# Shortest grating period for a 10% diffusion fit

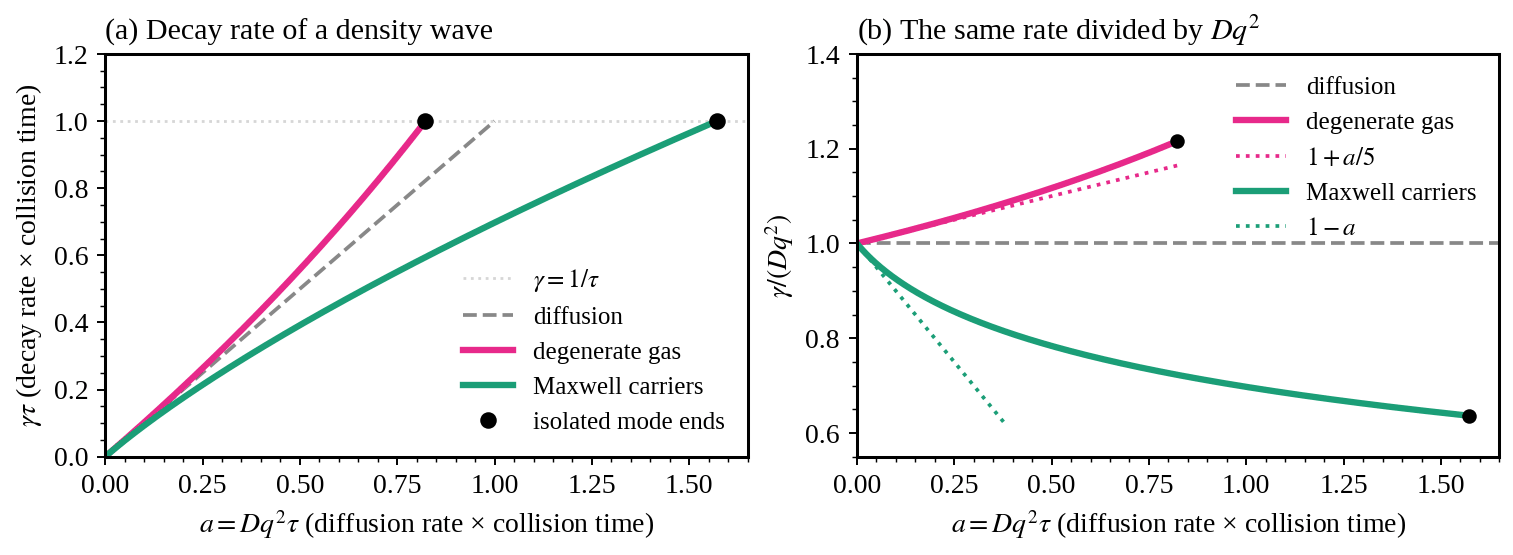

Hi Nomvula,

For your non-degenerate carriers, keep the grating period above about $16\,\ell$, where $\ell=\tau\sqrt{k_BT/m}$ is the thermal speed times the collision time. Down to there, taking $D$ from $\gamma=Dq^2$ costs you at most 10%. The figure gets you there in four steps.

**1. Near the origin of (a).** All the curves leave along the grey diffusion line. Here carriers fly much less than a wavelength between collisions, and the decay rate $\gamma$ contains only $D$. The statistics of the carriers don't show.

**2. Further right in (a).** The solid curves part to opposite sides of the grey line, although diffusion alone would give both gases the same $\gamma\tau$ at any given $a=Dq^2\tau$. The first correction to $\gamma/(Dq^2)$ is $(2-\kappa_4)\,a$, with $\kappa_4=\langle v_x^4\rangle/\langle v_x^2\rangle^2$ and $v_x$ the velocity along the wave. The 2 comes from the wave decaying during a flight: carriers arriving now set out when it was taller. The $-\kappa_4$ comes from long flights, which smooth the wave less than their squared length suggests. A Maxwell distribution has many fast carriers and $\kappa_4=3$; a single Fermi speed gives $9/5$. The break-even value, 2, lies between them.

**3. The solid curves in (b).** Dividing by $Dq^2$ turns the departure into a height, so you can read the error of your fit directly. Go across from 0.9 to the solid teal curve and then down: $a\approx0.15$. For Maxwell carriers $a=(q\ell)^2$, so the period is

$$\frac{2\pi}{q}=\frac{2\pi\ell}{\sqrt{0.15}}\approx16\,\ell .$$

Now do the same from 1.1 to the magenta curve. A degenerate gas lets you go about three times as far in $a$, and its fitted $D$ comes out too high instead of too low.

**4. The dotted lines and black dots in (b).** The teal dotted line is the first correction alone. It has already left the solid curve at your limit, so don't use it to correct data taken at shorter periods. The black dot marks where $\gamma$ reaches $1/\tau$ and the decay stops being an isolated mode. It is no guide to where diffusion holds: read its height, and you have the fraction of the true $D$ that a fit would return there.

One condition matters for your choice. The curves come from a linear kinetic model of effectively neutral carriers, in which a single $\tau$ relaxes both momentum and energy. If your carriers exchange energy more slowly than momentum, the teal curve starts downward more steeply, and you'll need a longer period than $16\,\ell$.

Best,
Ilir